# Cation exchange in an MgO–Al₂O₃ supercycle: solution key

## Problem

A ternary oxide is grown by atomic layer deposition in supercycles. One supercycle consists of $m$ cycles of the oxide of cation A followed by $n$ cycles of the oxide of cation B, with whole numbers $m,n\ge 1$. Here A is Mg, with charge number $z_A=2$, and B is Al, with charge number $z_B=3$. All counts are numbers of atoms per unit substrate area and refer to one supercycle. The model has five premises.

- **P1. Neutrality.** After each completed cycle the film consists of A cations, B cations and O²⁻ ions, and it is electrically neutral.
- **P2. Ordinary growth.** Each A cycle adds $g_A$ cations A and each B cycle adds $g_B$ cations B, together with the oxygen that neutralises them. Both increments are independent of the surface on which the cycle runs.
- **P3. Exchange.** In the first B cycle after an A block, in addition to ordinary growth, $E>0$ cations A leave the film and B cations of the same total charge take their place. The oxygen stays in the film. Exchange stops after this cycle, and none occurs at the B-to-A transition.
- **P4. Accessible cations.** The B precursor can reach $N_{\mathrm{acc}}$ cations A. They belong to the preceding A block, and B cycles do not replenish them. The parameters satisfy $E\le N_{\mathrm{acc}}\le m g_A$.
- **P5. Composition.** The film is a whole number of identical supercycles, and the substrate is not counted. With $N_A$ and $N_B$ the cations retained from one supercycle, the composition is the cation fraction $x_B=N_B/(N_A+N_B)$.

The following four parameters are assumed round values. Every numerical result below belongs to this model and is not a measured property of either oxide.

| Assumed parameter | Symbol | Value in nm⁻² |
|---|---|---|
| Mg added per MgO cycle | $g_A$ | 6 |
| Al added per Al₂O₃ cycle | $g_B$ | 4 |
| Mg removed at one transition | $E$ | 3 |
| Accessible Mg | $N_{\mathrm{acc}}$ | 10 |

With these values P4 is satisfied for every $m\ge 2$. The recipe is $m=10$, $n=5$.

**(a)** Find the Al fraction $x_B$.

**(b)** Find its shift $\Delta x=x_B-x_0$ from the fraction $x_0$ that the same recipe would give without exchange.

**(c)** Keeping $m=10$, find the number of Al cycles per supercycle that gives the target fraction $x_*=0.4$.

## 1. A wrong attempt

**This attempt is wrong, and so are its three answers.** A tilde marks each quantity that carries the error.

Ordinary growth supplies the cation counts

$$
a=m g_A,\qquad b=n g_B, \tag{W1}
$$

which are $a=60\ \mathrm{nm^{-2}}$ and $b=20\ \mathrm{nm^{-2}}$. Without exchange the Al fraction would be $x_0=b/(a+b)=0.250$.

Charge balance fixes the number of Al ions that enter for each Mg ion that leaves:

$$
r=\frac{z_A}{z_B}=\frac23. \tag{W2}
$$

The supercycle contains $n$ pulses of the Al precursor. The attempt assigns the exchange $E$ to each pulse and takes the total Mg removed to be

$$
\tilde X=nE. \tag{W3}
$$

This is $\tilde X=15\ \mathrm{nm^{-2}}$. The retained counts become

$$
\tilde N_A=m g_A-nE,\qquad \tilde N_B=n g_B+r\,nE, \tag{W4}
$$

or 45 nm⁻² of Mg and 30 nm⁻² of Al. Their ratio gives

$$
\tilde x_B=\frac{n\,(g_B+rE)}{m g_A+n g_B-(1-r)\,nE}. \tag{W5}
$$

For part (c), the condition $\tilde x_B=x_*$ reads $(1-x_*)\,n(g_B+rE)=x_*(m g_A-nE)$. It is linear in $n$, with the solution

$$
\tilde n_*=\frac{x_*\,m g_A}{(1-x_*)(g_B+rE)+x_*E}. \tag{W6}
$$

**Wrong answers:** (a) $\tilde x_B=0.400$; (b) $\Delta\tilde x=0.150$; (c) $\tilde n_*=5$, so that the given recipe appears to meet the target already.

## 2. The symptom

### The attempt removes Mg that is out of reach

The wrong fraction lies between 0 and 1, so its value alone does not expose the error. The Mg balance does. The attempt removes 15 nm⁻² of Mg per supercycle, whereas P4 makes 10 nm⁻² accessible. The data satisfy $E\le N_{\mathrm{acc}}$, so the contradiction comes from the working. It appears whenever

$$
n>\frac{N_{\mathrm{acc}}}{E}=3.33,
$$

that is, from the fourth Al cycle on.

Lengthening the Al block turns this into an impossible composition. No premise limits $n$, so a valid formula has to hold for every $n$ at fixed $m$. Yet $\tilde N_A$ in (W4) falls linearly with $n$ and reaches zero at $n=m g_A/E=20$. For $n=30$ the attempt gives

$$
\tilde N_A=−30\ \mathrm{nm^{-2}},\qquad \tilde x_B=1.200.
$$

A negative number of atoms and a fraction above 1 are both impossible. Since the assumed values satisfy $g_B>(1-r)E$, the denominator of (W5) stays positive, and division of numerator and denominator by $n$ gives

$$
\lim_{n\to\infty}\tilde x_B=\frac{g_B+rE}{g_B-(1-r)E}=2.00.
$$

The required limit is 1, because the Al count grows without bound while the Mg count cannot exceed $m g_A$.

### The shift fails to dilute

Multiply both block lengths by the same factor $\lambda$, keeping them whole numbers. The ordinary counts become $\lambda a$ and $\lambda b$. By P4, exchange can remove at most $N_{\mathrm{acc}}$ of Mg and insert at most $rN_{\mathrm{acc}}$ of Al per supercycle, whatever the value of $\lambda$. The composition must therefore tend to $x_0$ as $\lambda\to\infty$.

In (W5) every term of the numerator and of the denominator is proportional to $m$ or to $n$. The factor $\lambda$ cancels:

$$
\tilde x_B(\lambda m,\lambda n)=\tilde x_B(m,n).
$$

The attempt thus predicts the same shift, 0.150, for a finely mixed film and for a laminate of arbitrarily thick layers. It has made a contribution of each interface scale like a contribution of each cycle.

### Three checks that the attempt passes

For any total exchange $X$, the relation $z_Br=z_A$ gives

$$
z_A(a-X)+z_B(b+rX)=z_Aa+z_Bb. \tag{1}
$$

Charge balance therefore holds for $X=nE$ just as it does for $X=E$. It tests the ratio $r$ and is blind to the amount exchanged.

Setting $E=0$ in (W5) returns $x_0$, but this removes the term that contains the error. Setting $n=1$ makes $nE$ equal to $E$, so the error vanishes there too. A check that detects the slip needs $E>0$ and $n\ge 2$.

## 3. The faulty line

The faulty line is **(W3)**. Lines (W1) and (W2) are correct, and (W4) to (W6) follow from (W3) by correct algebra.

Let $E_j$ be the Mg removed in the $j$-th Al cycle of a block. The total removed per supercycle is the sum of these amounts. Premise P3 states that $E_1=E$ and that $E_j=0$ for $j\ge 2$. With the Kronecker symbol $\delta_{j1}$, equal to 1 for $j=1$ and to 0 otherwise, the mended line is

$$
X=\sum_{j=1}^{n}E_j=\sum_{j=1}^{n}E\,\delta_{j1}=E. \tag{2}
$$

Line (W3) replaces this sum by $n$ times its first term. The increment $g_B$ is counted per B cycle, and a supercycle has $n$ of those. The amount $E$ is counted per A-to-B transition, and a supercycle has one. Both quantities have the unit nm⁻², so a dimensional check cannot tell their multipliers apart.

## 4. The mended derivation

### Step 1: the exchange ratio

Removing $E$ cations A takes away the charge $z_AE$ per area, in units of the elementary charge. The oxygen stays, so neutrality requires the incoming B cations to bring the same charge. Their number is $z_AE/z_B=rE$.

For Mg and Al, with L a ligand of charge number $-1$ and MgL₂ the species that leaves the film in the model, the balanced exchange is

$$
3\,\mathrm{MgO}+2\,\mathrm{AlL_3}\longrightarrow \mathrm{Al_2O_3}+3\,\mathrm{MgL_2}.
$$

Three Mg ions leave and two Al ions enter, which is $r=2/3$. The number of cations in the film falls by $(1-r)E=E/3$ at each transition.

### Step 2: the counts, cycle by cycle

The table follows the cations contributed by one supercycle.

| Stage | A cations | B cations |
|---|---|---|
| End of the A block | $m g_A$ | $0$ |
| After B cycle 1 | $m g_A-E$ | $g_B+rE$ |
| After B cycle 2 | $m g_A-E$ | $2g_B+rE$ |
| After B cycle $n$ | $m g_A-E$ | $n g_B+rE$ |

The next A block removes nothing, by P3. The next B block draws its exchanged cations from that new A block, by P4. The last row is therefore final:

$$
N_A=m g_A-E,\qquad N_B=n g_B+rE. \tag{3}
$$

For the given recipe these are 57 nm⁻² of Mg and 22 nm⁻² of Al.

### Step 3: the composition, part (a)

The sum of the counts (3) is $m g_A+n g_B-(1-r)E$. Hence

$$
\boxed{\,x_B=\frac{n g_B+rE}{m g_A+n g_B-(1-r)E}\,},\qquad r=\frac{z_A}{z_B}. \tag{4}
$$

This holds under P1 to P5, which include the condition that $E$ does not exceed the accessible A cations. The given recipe yields

$$
x_B=0.278.
$$

The oxygen count follows from neutrality and equation (1):

$$
N_O=\tfrac12\,(z_AN_A+z_BN_B)=\tfrac12\,(z_Aa+z_Bb).
$$

It equals 90 nm⁻², with or without exchange. The oxygen per cation is $\tfrac12[2(1-x_B)+3x_B]=1+x_B/2$, so the mean formula of the model film is

$$
\mathrm{Mg}_{1-x_B}\mathrm{Al}_{x_B}\mathrm{O}_{1+x_B/2},
$$

with 0.722 Mg, 0.278 Al and 1.139 O per cation.

### Step 4: the shift, part (b)

For a general total exchange $X$, write the number of cations and the B fraction as

$$
D(X)=a+b-(1-r)X,\qquad f(X)=\frac{b+rX}{D(X)}.
$$

Then $x_0=f(0)$, $x_B=f(E)$ and $\tilde x_B=f(nE)$. Put the difference of two values of $f$ over the common denominator $D(X_1)D(X_2)$. The terms in $X_1X_2$ cancel, and the numerator is

$$
(b+rX_2)D(X_1)-(b+rX_1)D(X_2)=(X_2-X_1)\,[\,r(a+b)+(1-r)b\,].
$$

The square bracket equals $ra+b$, so

$$
f(X_2)-f(X_1)=\frac{(X_2-X_1)(ra+b)}{D(X_1)\,D(X_2)}. \tag{5}
$$

With $X_1=0$ and $X_2=E$ this gives the shift

$$
\boxed{\,\Delta x=\frac{E\,(ra+b)}{(a+b)\,[\,a+b-(1-r)E\,]}\,}. \tag{6}
$$

The bracket in the denominator is $N_A+N_B$, which is positive. Every other factor is positive too, so exchange raises the B fraction. For the given recipe

$$
\Delta x=0.0285.
$$

### Step 5: the recipe for the target, part (c)

The condition $x_B=x_*$ is equivalent to $N_B/N_A=x_*/(1-x_*)$. By (3), $N_A$ does not depend on $n$. For $0<x_*<1$ and $N_A>0$, solving for $n$ gives

$$
n_*=\frac{1}{g_B}\left[\frac{x_*}{1-x_*}\,(m g_A-E)-rE\right]. \tag{7}
$$

The target can be met at the chosen $m$ if this is a positive whole number. Here it is:

$$
n_*=9.
$$

That recipe retains 57 nm⁻² of Mg and 38 nm⁻² of Al, and the resulting fraction is 0.400, as required.

### Step 6: the symptoms are gone

The Mg removed per supercycle is $E$ for every $n$, and P4 keeps it within the accessible amount. The same premise gives $N_A\ge 0$. Since $N_B>0$, the fraction obeys $0<x_B\le 1$. At fixed $m$,

$$
1-x_B=\frac{m g_A-E}{m g_A+n g_B-(1-r)E}\longrightarrow 0\qquad(n\to\infty),
$$

so a long Al block gives the required limit of 1.

Under the scaling $(m,n)\to(\lambda m,\lambda n)$, equation (6) becomes

$$
\Delta x(\lambda)=\frac{E\,(ra+b)}{(a+b)\,[\,\lambda(a+b)-(1-r)E\,]}.
$$

As $\lambda\to\infty$, the product $\lambda\,\Delta x$ tends to $E(ra+b)/(a+b)^2$. The shift thus vanishes as $1/\lambda$, in proportion to the number of transitions per cycle.

## 5. The size of the error

### Error in the counts and in the fraction

The slip adds $n-1$ exchanges that do not take place. It understates the Mg count by $(n-1)E=12\ \mathrm{nm^{-2}}$, which is 21.1 % of the correct count. It overstates the Al count by $r(n-1)E=8\ \mathrm{nm^{-2}}$, or 36.4 %. Both errors raise the Al fraction.

Equation (5) with $X_1=E$ and $X_2=nE$ gives

$$
\tilde x_B-x_B=\frac{(n-1)\,E\,(ra+b)}{D(E)\,D(nE)}. \tag{8}
$$

Here $D(E)=79\ \mathrm{nm^{-2}}$ and $D(nE)=75\ \mathrm{nm^{-2}}$. The error in the Al fraction is therefore **0.122**, which is **43.6 %** of the correct value.

### Error in the shift

Applying (5) to the wrong shift and dividing by (6) gives

$$
\frac{\Delta\tilde x}{\Delta x}=n\,\frac{D(E)}{D(nE)}. \tag{9}
$$

For $r<1$, $n\ge 2$ and $D(nE)>0$ this ratio exceeds $n$. Each spurious exchange also lowers the total number of cations, which makes $D(nE)$ smaller than $D(E)$. In the present case the factor $n=5$ is multiplied by 1.053, and the shift comes out **5.27 times too large**.

Leaving out exchange altogether would miss the correct fraction by $\Delta x$. The error (8) compares with this as

$$
\frac{\tilde x_B-x_B}{\Delta x}=(n-1)\,\frac{a+b}{D(nE)}.
$$

Under the same conditions this ratio exceeds 1, and here it is 4.27. Counting the exchange in every Al cycle thus gives a worse composition than ignoring it.

### Dependence on the length of the Al block

The next table keeps $m=10$ and evaluates (4), (W5) and their difference.

| $n$ | $x_0$ | Correct $x_B$ | Wrong $\tilde x_B$ | Error |
|---|---|---|---|---|
| 1 | 0.062 | 0.095 | 0.095 | 0 |
| 2 | 0.118 | 0.149 | 0.182 | 0.033 |
| 5 | 0.250 | 0.278 | 0.400 | 0.122 |
| 10 | 0.400 | 0.424 | 0.667 | 0.242 |
| 20 | 0.571 | 0.590 | 1.000 | 0.410 |
| 30 | 0.667 | 0.682 | 1.200 | 0.518 |

At $n=2$ the attempt is already wrong, although $2E<N_{\mathrm{acc}}$ and its Mg balance raises no alarm. At $n=20$ it predicts a film without Mg, whereas the model retains 57 nm⁻² of Mg per supercycle for every $n$.

Counting the exchange once in (4) and $n$ times in (W5) gives the two fractions plotted here against $n$, treated as continuous, together with $x_0$, for $m=10$ and the assumed $g_A$, $g_B$ and $E$. The two agree at $n=1$, after which the correct curve stays just above $x_0$ and reaches the target $x_*=0.4$ at $n=9$. The wrong curve meets the target already at $n=5$ and rises above the upper bound of 1 beyond $n=20$.

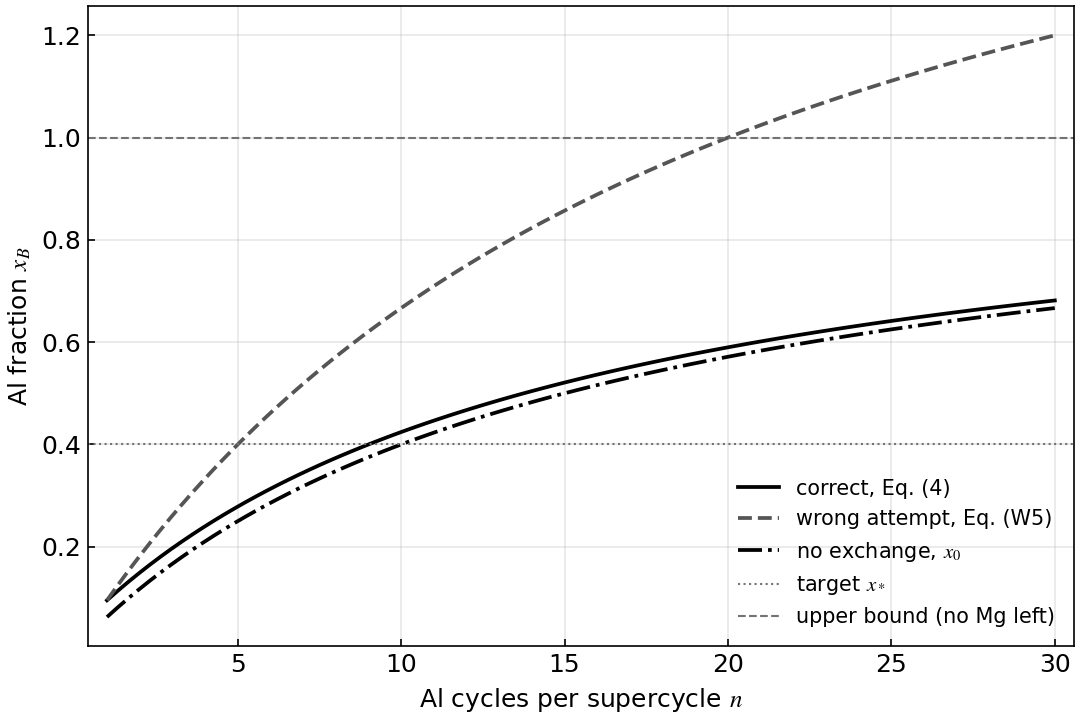

### Dependence on the period

The next table keeps $m/n=2$, so that $x_0=0.250$ in every row.

| $m$ | $n$ | Correct $x_B$ | Correct $\Delta x$ | Wrong $\tilde x_B$ |
|---|---|---|---|---|
| 2 | 1 | 0.400 | 0.1500 | 0.400 |
| 4 | 2 | 0.323 | 0.0726 | 0.400 |
| 10 | 5 | 0.278 | 0.0285 | 0.400 |
| 20 | 10 | 0.264 | 0.0142 | 0.400 |
| 40 | 20 | 0.257 | 0.0071 | 0.400 |

The first row identifies what the attempt has calculated. Five repetitions of two Mg cycles and one Al cycle contain the same cycles as the given recipe, but they contain five A-to-B transitions. Their total exchange is $5E$, and (W5) with $m=10$, $n=5$ is their correct composition. The attempt has found the composition of this interleaved sequence in place of the sequence that was set.

### Error in an exchange inferred from a composition

Suppose that $x_B$, $g_A$ and $g_B$ are known and $E$ is sought. The equation $f(X)=x_B$ is linear in $X$ and has the solution

$$
X=\frac{x_B\,(a+b)-b}{r+(1-r)\,x_B}. \tag{10}
$$

By (2) this is $E$ itself. The attempt reads it as $n\tilde E$ and reports $\tilde E=E/n$. From the correct composition of the given recipe it would infer 0.600 nm⁻² in place of 3 nm⁻². Across recipes with different $n$, the inferred value would fall as $1/n$, in contradiction with the single value of $E$ laid down in P3.

### Answers

| Part | Wrong attempt | Correct answer |
|---|---|---|
| (a) Al fraction | 0.400 | **0.278** |
| (b) Shift caused by exchange | 0.150 | **0.0285** |
| (c) Al cycles for $x_*=0.4$ | 5 | **9** |